\section*{Shear modulus from Landau parameters: an inverse problem}

\subsection*{Data}

A model doped semiconductor holds electrons of density $n=0.005\ \mathrm{nm}^{-3}$ in one isotropic parabolic band of assumed mass $m=0.07\,m_e$. The gas is unpolarized, at zero temperature, and neutralized by a uniform background. The electrons feel their mean Coulomb field, and they exchange through the statically screened interaction (SI units)
\begin{equation}
v(k)=\frac{e^2}{\epsilon_0\epsilon_r\,(k^2+\kappa^2)} .
\label{eq:v}
\end{equation}
The background dielectric constant $\epsilon_r$ and the screening wave number $\kappa$ are unknown.

A response calculation without collisions yields the quasiparticle mass $m^*$ and two limits of the longitudinal exchange-correlation kernel $f_L(q,\omega)$, defined below. The values are made for the exercise and rounded:
\begin{align}
f_s&\equiv\lim_{q\to0}\lim_{\omega\to0}f_L=(-1.060\pm0.005)\ \mathrm{eV\,nm^3},\\
f_d&\equiv\lim_{\omega\to0}\lim_{q\to0}f_L=(-0.755\pm0.005)\ \mathrm{eV\,nm^3},\\
m^*/m&=0.964\pm0.002 .
\end{align}
The errors are independent standard errors, written $\sigma$ for each kernel value and $\sigma_m$ for the mass ratio; $n$ and $m$ carry none. Wanted: the shear modulus $\mu$, the Landau parameters $F_1$ and $F_2$, the model parameters $\epsilon_r$ and $\kappa$, and their errors.

\subsection*{Kinetic equation}

Put $p_F=\hbar k_F=\hbar(3\pi^2n)^{1/3}$, $v_F=p_F/m^*$ and $E_F=p_F^2/2m$, the last with the band mass. The density of states per volume, for both spins, is $N=3n/(p_Fv_F)$. Let $U$ be the quasiparticle interaction without the mean Coulomb field, and $x$ the cosine of the angle between two momenta on the Fermi surface. The spin-symmetric Landau parameters are defined by
\begin{equation}
\frac N2\left[U_{\uparrow\uparrow}(x)+U_{\uparrow\downarrow}(x)\right]=\sum_lF_lP_l(x).
\label{eq:Fdef}
\end{equation}
A parabolic band with an interaction that depends on momentum differences is Galilean invariant. Landau's mass relation then holds:
\begin{equation}
\frac{m^*}{m}=1+\frac{F_1}{3},\qquad p_Fv_F=\frac{2E_F}{1+F_1/3}.
\label{eq:mass}
\end{equation}

Premises: a normal Fermi liquid, linear response, fields proportional to $e^{i\mathbf q\cdot\mathbf r-i\omega t}$ with $q\ll k_F$ and $\hbar\omega\ll E_F$. In the direction $\hat{\mathbf p}$ the Fermi momentum is shifted by $\nu/v_F$. Write $\nu=\sum_l\nu_l$, where $\nu_l$ consists of spherical harmonics of degree $l$. Collisions conserve number and momentum and relax the harmonics $l\ge2$ in a time $\tau$. With $\mathbf X$ the force per electron, external plus mean field, Landau's kinetic equation is
\begin{equation}
\dot\nu+v_F\,\hat{\mathbf p}\cdot\nabla\bar\nu
=v_F\,\hat{\mathbf p}\cdot\mathbf X-\frac1\tau\sum_{l\ge2}\nu_l,
\qquad
\bar\nu=\sum_l\Bigl(1+\frac{F_l}{2l+1}\Bigr)\nu_l .
\label{eq:kin}
\end{equation}
Angle brackets denote averages over $\hat{\mathbf p}$. The density change is $\delta n=N\nu_0$. The particle current $Nv_F\langle\hat{\mathbf p}\,\bar\nu\rangle\equiv n\dot{\mathbf u}$ defines the displacement field $\mathbf u$. With \eqref{eq:mass},
\begin{equation}
\bar\nu_1=p_F\,\hat{\mathbf p}\cdot\dot{\mathbf u},\qquad
\nu_1=mv_F\,\hat{\mathbf p}\cdot\dot{\mathbf u}.
\end{equation}

\subsection*{Elastic moduli}

The operator $\hat{\mathbf p}\cdot\nabla$ couples $l$ to $l\pm1$. Project \eqref{eq:kin} on $l=0$:
\begin{equation}
\nu_0=-\tfrac13p_Fv_F\,\nabla\cdot\mathbf u,\qquad \delta n=-n\,\nabla\cdot\mathbf u .
\label{eq:nu0}
\end{equation}
For $l=1$, multiply \eqref{eq:kin} by $Np_F\hat p_i$ and average (repeated indices are summed):
\begin{equation}
mn\,\ddot u_i+\partial_j\Pi_{ij}=nX_i,\qquad
\Pi_{ij}=3n\langle\hat p_i\hat p_j\bar\nu\rangle .
\label{eq:mom}
\end{equation}
The momentum flux $\Pi_{ij}$ picks out $\bar\nu_0$ and $\bar\nu_2$.

Take $qv_F\ll\omega$, with the $F_l$ at most of order one. Then $\nu_3$ is of order $(qv_F/\omega)\nu_2$. It changes the $l=2$ equation at relative order $(qv_F/\omega)^2$ and is dropped. With the traceless strain $s_{ij}=\frac12(\partial_iu_j+\partial_ju_i)-\frac13\delta_{ij}\nabla\cdot\mathbf u$, that equation reads $\dot\nu_2+\nu_2/\tau=-p_Fv_F\,\hat p_i\hat p_j\dot s_{ij}$, so
\begin{equation}
\nu_2=-\frac{\omega\tau}{\omega\tau+i}\;p_Fv_F\,\hat p_i\hat p_js_{ij}.
\label{eq:nu2}
\end{equation}
For $\omega\tau\gg1$ the first factor tends to 1: the quadrupolar distortion of the Fermi surface follows the strain. Insert \eqref{eq:nu0} and \eqref{eq:nu2} in \eqref{eq:mom} and use $\langle\hat p_i\hat p_j\hat p_k\hat p_l\rangle s_{kl}=\frac{2}{15}s_{ij}$. Hooke's law results,
\begin{equation}
\Pi_{ij}=-K\,\delta_{ij}\nabla\cdot\mathbf u-2\mu\,s_{ij},
\end{equation}
with $K=\frac13np_Fv_F(1+F_0)$ and $\mu=\frac15np_Fv_F(1+F_2/5)$. By \eqref{eq:mass},
\begin{equation}
K=\frac23nE_F\frac{1+F_0}{1+F_1/3},\qquad
\mu=\frac25nE_F\frac{1+F_2/5}{1+F_1/3}.
\label{eq:moduli}
\end{equation}
The range of validity is $qv_F\ll\omega\ll E_F/\hbar$ and $\omega\tau\gg1$. The free gas has $K_{\rm free}=\frac23nE_F$ and $\mu_{\rm free}=\frac25nE_F$. Define $K_{xc}=K-K_{\rm free}$ and $\mu_{xc}=\mu-\mu_{\rm free}$.

\subsection*{Kernels and the order of limits}

Split $\mathbf u$ into parts along and across $\mathbf q$. Equation \eqref{eq:mom} becomes
\begin{equation}
X_L=\Bigl[-m\omega^2+\frac{q^2}{n}\Bigl(K+\frac43\mu\Bigr)\Bigr]u_L,\qquad
X_T=\Bigl[-m\omega^2+\frac{q^2}{n}\mu\Bigr]u_T .
\label{eq:motion}
\end{equation}
Definition of the kernels: a collisionless free gas of the same $n$ and $m$ shows the same displacement when the extra force $-nq^2f_{L,T}\,u_{L,T}$ is added to $X_{L,T}$. The longitudinal extra force derives from the potential $f_L\,\delta n$. Subtract \eqref{eq:motion} for the free gas from \eqref{eq:motion} for the liquid. With $f_T(0)$ the limit $q\to0$ followed by $\omega\to0$,
\begin{equation}
n^2f_T(0)=\mu_{xc}=\frac{2}{25}\,nE_F\,\frac{3F_2-5F_1}{3+F_1},
\qquad n^2f_d=K_{xc}+\frac43\mu_{xc}.
\label{eq:muxc}
\end{equation}

Now take $\omega\to0$ first, with $\mathbf X=-\nabla V$. The isotropic distortion $\nu=-V/(1+F_0)$ solves \eqref{eq:kin}. The Fermi surface stays spherical, the shear stress vanishes, and $n^2f_s=K_{xc}$. The two limits differ by
\begin{equation}
f_d-f_s=\frac{4\mu_{xc}}{3n^2}.
\label{eq:jump}
\end{equation}

\subsection*{First inversion: modulus and Landau parameters}

This step does not use the form \eqref{eq:v}. The given $n$ and $m$ fix $k_F=0.529\ \mathrm{nm}^{-1}$, $E_F=152$~meV and $\mu_{\rm free}=48.81$~kPa. From \eqref{eq:jump}, $\mu_{xc}=\frac34n^2(f_d-f_s)$, with error $\sigma_\mu=\frac34\sqrt2\,n^2\sigma$:
\begin{equation}
\mu_{xc}=(0.916\pm0.021)\ \mathrm{kPa},\qquad
f_T(0)=(0.229\pm0.005)\ \mathrm{eV\,nm^3}.
\end{equation}
The full shear modulus is $\mu=(49.72\pm0.02)$~kPa. Solve \eqref{eq:mass} and \eqref{eq:moduli} for the Landau parameters:
\begin{equation}
F_1=3\Bigl(\frac{m^*}{m}-1\Bigr),\qquad
F_2=5\Bigl(\frac{m^*}{m}\,\frac{\mu}{\mu_{\rm free}}-1\Bigr).
\end{equation}
The errors of $m^*$ and $\mu$ are independent, so to first order
\begin{equation}
\sigma_{F_1}=3\sigma_m,\qquad
\sigma_{F_2}=\frac{5}{\mu_{\rm free}}\sqrt{\mu^2\sigma_m^2+(m^*/m)^2\sigma_\mu^2}.
\end{equation}
Hence $F_1=-0.108\pm0.006$ and $F_2=-0.090\pm0.010$. Both contain the error of the mass; their correlation coefficient is $15(\mu/\mu_{\rm free})\sigma_m^2/(\sigma_{F_1}\sigma_{F_2})=0.98$. Both are negative, and $\mu_{xc}$ is positive because $3F_2>5F_1$.

\subsection*{Screened exchange}

For occupations $n_{\mathbf k\alpha}$ with spin $\alpha$ in a volume $\Omega$, the model's exchange energy is
\begin{equation}
E_x=-\frac{1}{2\Omega}\sum_{\mathbf k\mathbf k'\alpha}v(|\mathbf k-\mathbf k'|)\,n_{\mathbf k\alpha}n_{\mathbf k'\alpha}.
\end{equation}
The constants $\epsilon_r$ and $\kappa$ are held fixed when the occupations, and with them the density, vary. The second derivative of $E_x$ gives $U_{\uparrow\uparrow}=-v$ and $U_{\uparrow\downarrow}=0$. On the Fermi surface $|\mathbf k-\mathbf k'|^2=2k_F^2(1-x)$. Introduce
\begin{equation}
z=1+\frac{\kappa^2}{2k_F^2},\qquad
\lambda=\frac{1}{\pi k_Fa_B},\qquad
a_B=\frac{4\pi\epsilon_0\epsilon_r\hbar^2}{me^2}.
\end{equation}
The left side of \eqref{eq:Fdef} is then $-(m^*/m)\lambda/(z-x)$. Its Legendre coefficients are
\begin{equation}
F_l=-(2l+1)\frac{m^*}{m}\lambda\,Q_l(z),\qquad
Q_l(z)=\frac12\int_{-1}^1\frac{P_l(x)}{z-x}\,dx,
\label{eq:Fl}
\end{equation}
with $Q_0=\frac12\ln\frac{z+1}{z-1}$, $Q_1=zQ_0-1$ and $Q_2=\frac12(3zQ_1-Q_0)$. Insert \eqref{eq:Fl} in \eqref{eq:mass} and \eqref{eq:moduli}:
\begin{equation}
\frac{m}{m^*}=1+\lambda Q_1,\qquad
K_{xc}=-\frac23nE_F\lambda D,\qquad
\mu_{xc}=\frac25nE_F\lambda G,
\label{eq:model}
\end{equation}
where
\begin{equation}
D=Q_0-Q_1=1-(z-1)Q_0,\qquad
G=Q_1-Q_2=\tfrac12(3z+1)D-\tfrac32 .
\end{equation}
In the kernels the band mass cancels:
\begin{equation}
f_s=-f_0D,\qquad f_d=-f_0\Bigl(D-\frac45G\Bigr),\qquad
f_0=\frac{2E_F\lambda}{3n}=\frac{e^2}{4\epsilon_0\epsilon_rk_F^2}.
\label{eq:kernels}
\end{equation}

\subsection*{Second inversion: the interaction}

The ratio of the two limits is independent of $\epsilon_r$:
\begin{equation}
\rho\equiv\frac{f_d}{f_s}=1-\frac45R(z),\qquad
R=\frac GD=\frac{3z+1}{2}-\frac{3}{2D}.
\label{eq:ratio}
\end{equation}

\emph{Uniqueness.} We have $P_0-P_1=1-x$ and $P_1-P_2=(1-x)(1+3x)/2$. So $D>0$, and $R$ is the mean of $(1+3x)/2$ on $[-1,1]$ with the positive weight $w\propto(1-x)/(z-x)$. Differentiating this mean with respect to $z$ (denoted by a prime) gives a covariance:
\begin{equation}
R'=-\operatorname{Cov}_w\Bigl(\frac{1+3x}{2},\,\frac{1}{z-x}\Bigr)<0 .
\end{equation}
The sign follows because both arguments increase with $x$. For $z\to1$ the weight is uniform and $R\to\frac12$. For $z\to\infty$ it is proportional to $1-x$ and $R\to0$. Thus $\mu_{xc}>0$ for every finite $\kappa$. Data with $f_s<0$ and $\frac35<\rho<1$ determine one pair of positive parameters:
\begin{equation}
\kappa=k_F\sqrt{2(z-1)},\qquad
\epsilon_r=-\frac{e^2D(z)}{4\epsilon_0k_F^2f_s},
\label{eq:inv}
\end{equation}
with $z$ the root of \eqref{eq:ratio}.

\emph{Values.} The data give $\rho=0.712$, with root $z=1.134$, where $D=0.815$ and $G=0.293$. Then $\kappa=0.274\ \mathrm{nm}^{-1}$ and $\epsilon_r=12.43$. The coupling is $\lambda=0.0641$, and the density parameter is $r_s=(3/4\pi n)^{1/3}/a_B=0.386$: the model gas is on the high-density side, $r_s<1$.

The ratio $\rho$ rises monotonically from $\frac35$ to $1$ when plotted against $\kappa/k_F$, so the curve meets the data line $\rho=0.712$ only once, at $\kappa/k_F=0.52$. The curve is the same for every $n$, $m$ and $\epsilon_r$. It flattens at both ends: for very weak or very strong screening, a small error in $\rho$ would leave $\kappa$ poorly determined.

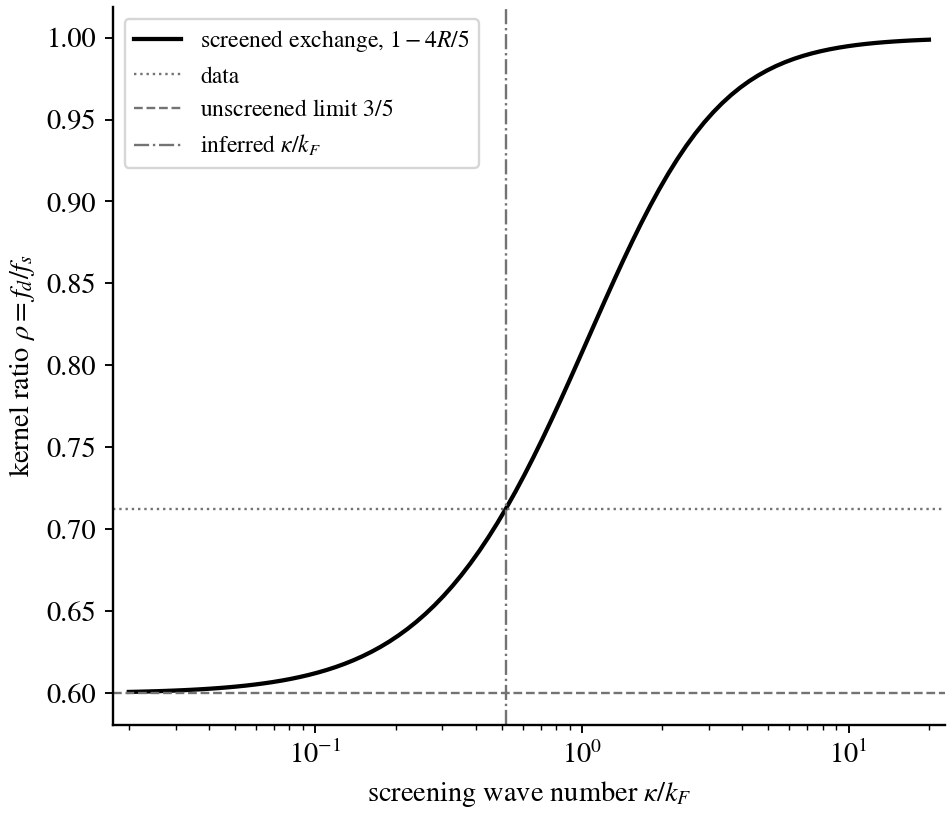

\subsection*{Propagation of errors}

Let $\delta_d=\delta f_d/f_d$ and $\delta_s=\delta f_s/f_s$ be small relative changes of the data. Their standard deviations are $\eta_d=\sigma/|f_d|=0.66\,\%$ and $\eta_s=\sigma/|f_s|=0.47\,\%$. To first order, a quantity $Y$ with $\delta\ln Y=a\delta_d+b\delta_s$ has
\begin{equation}
(\sigma_Y/Y)^2=a^2\eta_d^2+b^2\eta_s^2 .
\label{eq:err}
\end{equation}
Linearize \eqref{eq:ratio}:
\begin{equation}
\rho\,(\delta_d-\delta_s)=-\frac45R'\,\delta z,\qquad
R'=\frac32\Bigl(1+\frac{D'}{D^2}\Bigr),\qquad
D'=\frac{1}{z+1}-Q_0 .
\end{equation}
From \eqref{eq:inv}, $\delta\ln\kappa=\delta z/[2(z-1)]$ and $\delta\ln\epsilon_r=(D'/D)\,\delta z-\delta_s$. Eliminate $\delta z$:
\begin{align}
\delta\ln\kappa&=A\,(\delta_d-\delta_s), & A&=-\frac{5\rho}{8(z-1)R'}=5.84,\\
\delta\ln\epsilon_r&=-B\,\delta_d+(B-1)\,\delta_s, & B&=-2(z-1)A\,\frac{D'}{D}=1.76.
\end{align}
By \eqref{eq:err} the relative errors are $4.7\,\%$ for $\kappa$ and $1.2\,\%$ for $\epsilon_r$:
\begin{equation}
\kappa=(0.274\pm0.013)\ \mathrm{nm}^{-1},\qquad
\epsilon_r=12.43\pm0.15.
\end{equation}
Three consequences follow.
\begin{itemize}
\item The covariance of $\ln\kappa$ and $\ln\epsilon_r$ is $-A[B\eta_d^2+(B-1)\eta_s^2]$, a correlation coefficient of $-0.95$. A larger $\kappa$ is offset by a smaller $\epsilon_r$.
\item A common scale error, $\delta_d=\delta_s$, leaves $\kappa$ unchanged and gives $\delta\ln\epsilon_r=-\delta_s$.
\item For $z\to1$, $(z-1)Q_0\to0$ and hence $(z-1)R'\to0$. The factor $A$ diverges: at fixed $\eta_d$ and $\eta_s$, the relative error of $\kappa$ grows without bound as the screening weakens.
\end{itemize}

\emph{Bias from collisions.} Suppose $f_d$ were read from $\operatorname{Re}f_L$ at finite $\omega\tau$. By \eqref{eq:nu2}, $\mu$ is then replaced by $\mu\,\omega^2\tau^2/(1+\omega^2\tau^2)$, and
\begin{equation}
\delta f_d=-\frac{4\mu}{3n^2(1+\omega^2\tau^2)}.
\end{equation}
This shift contains the full modulus, which is $54$ times $\mu_{xc}$. Keeping $|\delta f_d|$ below $\sigma$ requires $\omega\tau>58$.

\subsection*{Checks of the inferred model}

\emph{Mass.} The mass datum did not enter $\kappa$ or $\epsilon_r$, so \eqref{eq:model} predicts it. Put $y=\lambda Q_1$. Since $\lambda\propto1/\epsilon_r$ and $Q_1'=Q_0-z/(z^2-1)$,
\begin{equation}
\delta\ln y=(B-C)\,\delta_d-(B-C-1)\,\delta_s,\qquad
C=-2(z-1)A\,\frac{Q_1'}{Q_1}=7.09.
\end{equation}
With $\delta(m^*/m)=-(m^*/m)^2\,\delta y$, the prediction is $m^*/m=0.9648\pm0.0016$. It agrees with the datum within one standard error. Equation \eqref{eq:Fl} gives $F_0=-0.086$, $F_1=-0.106$ and $F_2=-0.086$; the last two lie within the errors of the first inversion.

\emph{Screening.} Define the Thomas--Fermi wave number of the free gas by $\kappa_{TF}^2=3ne^2/(2\epsilon_0\epsilon_rE_F)=4\lambda k_F^2$. Then
\begin{equation}
\delta\ln\frac{\kappa}{\kappa_{TF}}=\Bigl(A-\frac B2\Bigr)\delta_d-\Bigl(A-\frac B2+\frac12\Bigr)\delta_s,
\end{equation}
and $\kappa/\kappa_{TF}=1.02\pm0.04$. The data are consistent with Thomas--Fermi screening.

\emph{High-density limit.} Choose the constant $\kappa$ equal to $\kappa_{TF}$ at the unperturbed density, so that $z=1+2\lambda$. As $n\to\infty$, $\lambda\to0$, $D\to1$ and $G\to\frac12$. To leading order
\begin{equation}
\mu_{xc}=\frac15nE_F\lambda,\qquad f_T(0)=\frac{3}{10}f_0,\qquad f_d-f_s=\frac25f_0,\qquad \rho=\frac35,
\end{equation}
which are the values for unscreened exchange. The data give $\rho=0.712\pm0.006$, which lies $19$ standard errors above $\frac35$. At the given density, screening reduces the model's $\mu_{xc}$ to the fraction $2G=0.59$ of its unscreened value at the same $\epsilon_r$.